# Transverse Kerr asymmetry in resonant magnetic reflectivity

## Statement

A magnet fills the half-space $y>0$; vacuum fills $y<0$. The magnetisation points along $+z$ or $-z$. Light arrives in the $xy$ plane at the angle $\theta$ from the surface normal, with $0<\theta<\pi/2$. Fields vary as $e^{-i\omega t}$, the permeability is that of vacuum, and the relative permittivity for magnetisation along $\pm z$ is

$$
\hat\varepsilon_\pm=\begin{pmatrix}\varepsilon&\pm g&0\\ \mp g&\varepsilon&0\\ 0&0&\varepsilon_z\end{pmatrix},\qquad g=\varepsilon_{xy}(+M),\qquad \operatorname{Im}\varepsilon>0 .
$$

Let $R_\pm$ be the reflectivity for p light, whose electric field lies in the plane of incidence. To first order in $g$,

$$
A=\frac{R_+-R_-}{R_++R_-}=-2\operatorname{Re}\left[\frac{\varepsilon_{xy}\sin2\theta}{\varepsilon^2\cos^2\theta-\varepsilon+\sin^2\theta}\right].
$$

The sign belongs to the axes above. It flips if the two magnetisation labels are exchanged or if the light arrives from the other side of the normal.

Three further statements are proved below.

- For $\varepsilon\to1$ at fixed $\theta\neq\pi/4$ and fixed $\varepsilon_{xy}/(\varepsilon-1)$, the asymmetry tends to $-2\operatorname{Re}[\varepsilon_{xy}\tan2\theta/(\varepsilon-1)]$.
- The modulus of the complex response is largest at $\tan\theta=\sqrt{|\varepsilon|}$, which tends to $\pi/4$ as $\varepsilon\to1$. The asymmetry itself can peak or vanish there, depending on a phase.
- For s light, whose electric field lies along $z$, the asymmetry is zero.

Abbreviations: $s=\sin\theta$, $c=\cos\theta$, $t=\tan\theta$, and $k_0=\omega/c_0$ with $c_0$ the speed of light in vacuum.

## Problem 1. Waves inside the magnet

**Show** that p and s waves decouple for magnetisation along $+z$. Show that a p wave with wavevector $k_0(s,q,0)$ obeys

$$
q^2=\varepsilon+\frac{g^2}{\varepsilon}-s^2,\qquad E_x=-Zh,\qquad Z=\frac{\varepsilon q+gs}{\varepsilon^2+g^2},
$$

where $h=\sqrt{\mu_0/\varepsilon_0}\,H_z$.

**Solution.** Write $\mathbf n=(s,q,0)$ and $\mathbf h=\sqrt{\mu_0/\varepsilon_0}\,\mathbf H$. Maxwell's curl equations for a plane wave become

$$
\mathbf n\times\mathbf E=\mathbf h,\qquad \mathbf n\times\mathbf h=-\hat\varepsilon\,\mathbf E .
$$

The tensor does not mix $E_z$ with $E_x$ and $E_y$, and $\mathbf n$ has no $z$ component. The fields therefore split into the set $(E_x,E_y,h_z)$, which is p light, and the set $(E_z,h_x,h_y)$, which is s light.

For p light, $\mathbf n\times\mathbf h=(qh,-sh,0)$, so

$$
\begin{pmatrix}\varepsilon&g\\-g&\varepsilon\end{pmatrix}\begin{pmatrix}E_x\\E_y\end{pmatrix}=h\begin{pmatrix}-q\\s\end{pmatrix}.
$$

Inverting the matrix gives

$$
E_x=-\frac{\varepsilon q+gs}{\varepsilon^2+g^2}\,h,\qquad E_y=\frac{\varepsilon s-gq}{\varepsilon^2+g^2}\,h .
$$

The first of these is the stated $Z$. The remaining equation is $sE_y-qE_x=h$. The terms in $gsq$ cancel in it, which leaves

$$
\varepsilon(s^2+q^2)=\varepsilon^2+g^2 .
$$

Division by $\varepsilon$ gives the stated $q^2$. The wavevector thus depends on $g^2$, while $Z$ contains a term linear in $g$.

## Problem 2. Reflection amplitudes

**Show** that the p amplitude, defined as the ratio of reflected to incident $H_z$ at the surface, is

$$
r=\frac{c-Z}{c+Z},
$$

and that s light has the same reflectivity for both magnetisation directions.

**Solution.** The magnet is a half-space, so it carries one transmitted wave, with the root $\operatorname{Im}q>0$ that decays inward. In vacuum $\varepsilon=1$ and $g=0$, so the relation $E_x=-Zh$ holds with $Z=c$ for the incident wave and $Z=-c$ for the reflected one. Let the incident, reflected and transmitted values of $h$ be $1$, $r$ and $\tau$. Continuity of $H_z$ and $E_x$ gives

$$
1+r=\tau,\qquad c(1-r)=Z\tau .
$$

Eliminating $\tau$ gives the stated $r$.

For s light the curl equations give $s^2+q_s^2=\varepsilon_z$. Continuity of $E_z$ and $H_x$ gives

$$
r_s=\frac{c-q_s}{c+q_s},\qquad q_s=\sqrt{\varepsilon_z-s^2}.
$$

The element $g$ is absent. Onsager's relation for local linear response, $\varepsilon_{ij}(\mathbf M)=\varepsilon_{ji}(-\mathbf M)$, makes the diagonal element $\varepsilon_z$ even in $\mathbf M$. Hence $r_s$ does not change on reversal, and the s asymmetry is zero.

## Problem 3. The first-order asymmetry

**Show** that the amplitudes for the two magnetisations are $r_\pm=r_0(1\pm u)$ to first order in $g$, with

$$
u=-\frac{g\sin2\theta}{D},\qquad D=\varepsilon^2c^2-\varepsilon+s^2,
$$

and that $A=2\operatorname{Re}u$, provided $r_0\neq0$ and $|u|\ll1$.

**Solution.** Both $q$ and the denominator of $Z$ depend on $g^2$. The first-order change of $Z$ therefore comes from the explicit term:

$$
Z=Z_0+\frac{gs}{\varepsilon^2}+O(g^2),\qquad Z_0=\frac{\sqrt{\varepsilon-s^2}}{\varepsilon}.
$$

From $dr/dZ=-2c/(c+Z)^2$ and $r_0=(c-Z_0)/(c+Z_0)$,

$$
\frac{\delta r}{r_0}=-\frac{2c\,\delta Z}{c^2-Z_0^2}=-\frac{2csg}{\varepsilon^2c^2-(\varepsilon-s^2)}=-\frac{g\sin2\theta}{D}.
$$

Reversing the magnetisation replaces $g$ by $-g$ and so $u$ by $-u$. With $R_\pm=|r_0|^2|1\pm u|^2$,

$$
A=\frac{4\operatorname{Re}u}{2(1+|u|^2)}\simeq2\operatorname{Re}u .
$$

This is the formula of the opening statement.

## Problem 4. Weak optical contrast

**Show** that

$$
A=-4\operatorname{Re}\left[\frac{g\,t}{(\varepsilon-1)(\varepsilon-t^2)}\right],
$$

and derive the limit $\varepsilon\to1$ and the value at $\theta=\pi/4$.

**Solution.** Multiplying out confirms the factorisation

$$
D=(\varepsilon-1)(\varepsilon c^2-s^2)=(\varepsilon-1)c^2(\varepsilon-t^2).
$$

Since $\sin2\theta=2tc^2$, the factor $c^2$ cancels, and the stated form follows.

For the limit, write the second factor as

$$
\varepsilon c^2-s^2=\cos2\theta+(\varepsilon-1)\cos^2\theta .
$$

If $|\varepsilon-1|\cos^2\theta\ll|\cos2\theta|$, the second term may be dropped, and

$$
A\simeq-2\operatorname{Re}\left[\frac{\varepsilon_{xy}\tan2\theta}{\varepsilon-1}\right].
$$

This condition fails at $\theta=\pi/4$, where $\cos2\theta=0$. There $t=1$, and the first-order formula gives the finite value

$$
A(\pi/4)=-4\operatorname{Re}\left[\frac{\varepsilon_{xy}}{(\varepsilon-1)^2}\right].
$$

## Problem 5. Angular line shape near the Brewster angle

Let $\varepsilon=|\varepsilon|e^{2i\eta}$ with $0<\eta<\pi/2$, and let $\kappa=g/(\varepsilon-1)=|\kappa|e^{i\psi}$. Define $\phi=\psi-\eta$ and measure the angle by $x=\ln(t/\sqrt{|\varepsilon|})$.

**Show** that

$$
A=\frac{2|\kappa|}{\sqrt{|\varepsilon|}}\;\frac{\cos\phi\cos\eta\sinh x-\sin\phi\sin\eta\cosh x}{\sinh^2x+\sin^2\eta},
$$

and find where the asymmetry peaks for $\phi=\pm\pi/2$ and for $\phi=0$.

**Solution.** Problem 4 gives $A=-4\operatorname{Re}[\kappa/(\varepsilon/t-t)]$. With $t=\sqrt{|\varepsilon|}\,e^x$,

$$
\frac{\varepsilon}{t}-t=\sqrt{|\varepsilon|}\left(e^{2i\eta-x}-e^x\right)=-2\sqrt{|\varepsilon|}\,e^{i\eta}\sinh(x-i\eta).
$$

Hence

$$
A=\frac{2|\kappa|}{\sqrt{|\varepsilon|}}\operatorname{Re}\left[\frac{e^{i\phi}}{\sinh(x-i\eta)}\right].
$$

The stated line shape follows from $\sinh(x+i\eta)=\sinh x\cos\eta+i\cosh x\sin\eta$ and $|\sinh(x-i\eta)|^2=\sinh^2x+\sin^2\eta$.

The modulus of the bracket is $1/\sqrt{\sinh^2x+\sin^2\eta}$. It is largest at $x=0$, that is at

$$
\tan\theta_m=\sqrt{|\varepsilon|},\qquad A(\theta_m)=-\frac{2|\kappa|\sin\phi}{\sqrt{|\varepsilon|}\,\sin\eta}.
$$

For real positive $\varepsilon$ this angle would be the Brewster angle, where $D=0$ and $r_0=0$.

- **Case $\phi=\pm\pi/2$.** The shape is proportional to $C/(C^2-\cos^2\eta)$ with $C=\cosh x$. Its derivative with respect to $C$ is negative, so $|A|$ has its maximum at $\theta_m$.
- **Case $\phi=0$.** The shape is proportional to $S/(S^2+\sin^2\eta)$ with $S=\sinh x$. It vanishes at $\theta_m$ and has extrema of opposite sign at $\sinh x=\pm\sin\eta$, where $A=\pm|\kappa|\cot\eta/\sqrt{|\varepsilon|}$.

A general phase mixes the two shapes.

## Problem 6. High harmonics at an M$_{2,3}$ resonance

A thick mirror models a ferromagnet of the nickel kind at its M$_{2,3}$ resonance, the transition from 3p to 3d. Harmonics of orders 41, 43 and 45 of a laser with photon energy 1.55 eV arrive as monochromatic p-polarised plane waves. The model permittivity at photon energy $E$ is

$$
\varepsilon=\varepsilon_b+fL,\qquad \varepsilon_{xy}=imL,\qquad L=\frac{w}{E_0-E-iw}.
$$

All its parameters are assumed: resonance energy $E_0=$ 66 eV, half-width $w=$ 1.5 eV, background $\varepsilon_b=$ 0.86 $+$ 0.08 $i$, strength $f=$ 0.04 and magnetic strength $m=$ 0.001.

**Find** the asymmetry of each harmonic at its own angle $\theta_m$ and at $\theta=\pi/4$.

**Solution.** First check that the model absorbs. In the $xy$ plane the tensor has the circular eigenvalues $\varepsilon\pm i\varepsilon_{xy}=\varepsilon_b+(f\mp m)L$. Since $\operatorname{Im}L>0$, $\operatorname{Im}\varepsilon_b>0$ and $f>m$, both have positive imaginary part, so both circular components are absorbed.

The model permittivities are:

| Order | $E$ (eV) | $\operatorname{Re}\varepsilon$ | $\operatorname{Im}\varepsilon$ | $\operatorname{Re}\varepsilon_{xy}$ | $\operatorname{Im}\varepsilon_{xy}$ |
|---|---|---|---|---|---|
| 41 | 63.5 | 0.878 | 0.0909 | −2.73 × 10⁻⁴ | 4.45 × 10⁻⁴ |
| 43 | 66.7 | 0.845 | 0.114 | −8.42 × 10⁻⁴ | −3.65 × 10⁻⁴ |
| 45 | 69.8 | 0.846 | 0.0855 | −1.38 × 10⁻⁴ | −3.45 × 10⁻⁴ |

Problem 4 gives the first-order asymmetries. The column "full" uses $r=(c-Z)/(c+Z)$ from Problem 2 with $\pm g$ and no expansion.

| Order | $\theta_m$ (degrees) | $A(\theta_m)$, first order (%) | $A(\theta_m)$, full (%) | $A(\pi/4)$, first order (%) |
|---|---|---|---|---|
| 41 | 43.2 | 5.94 | 5.91 | 8.71 |
| 43 | 42.7 | −12.8 | −12.8 | −1.06 |
| 45 | 42.7 | −9.07 | −9.05 | −2.84 |

At $\theta_m$ the first-order and full results agree to within 1 percent for all three harmonics.

In this model the asymmetry is positive for the harmonic of order 41, below the resonance, and negative for the two above it, at both angles. The harmonic of order 43 shows the role of the phase. It has $\sin\phi=$ 0.828, so both shapes of Problem 5 contribute. At $\theta_m$ its asymmetry is 12.2 times that at $\pi/4$, where the two contributions have opposite signs and largely cancel. For order 41 the order of sizes is reversed: the asymmetry at $\pi/4$ is the larger one.

The first-order formula of Problem 4 is plotted against the angle of incidence for the three harmonics, each with its model permittivity from the table held fixed. With increasing angle the curves of orders 41 and 43 both pass from negative to positive values, the first below $\pi/4$ and the second just above it. The curve of order 45 stays negative over the whole range shown.

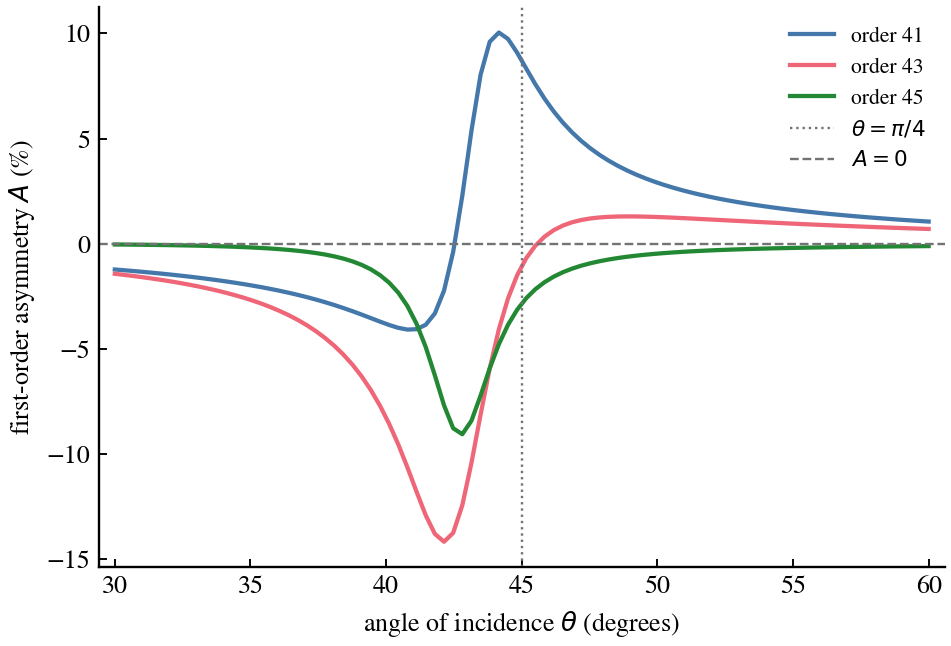

The mean p reflectivity $(R_++R_-)/2$ of the harmonic of order 43 at $\theta_m$ is 5.55 × 10⁻⁵. For s light all three asymmetries are zero by Problem 2.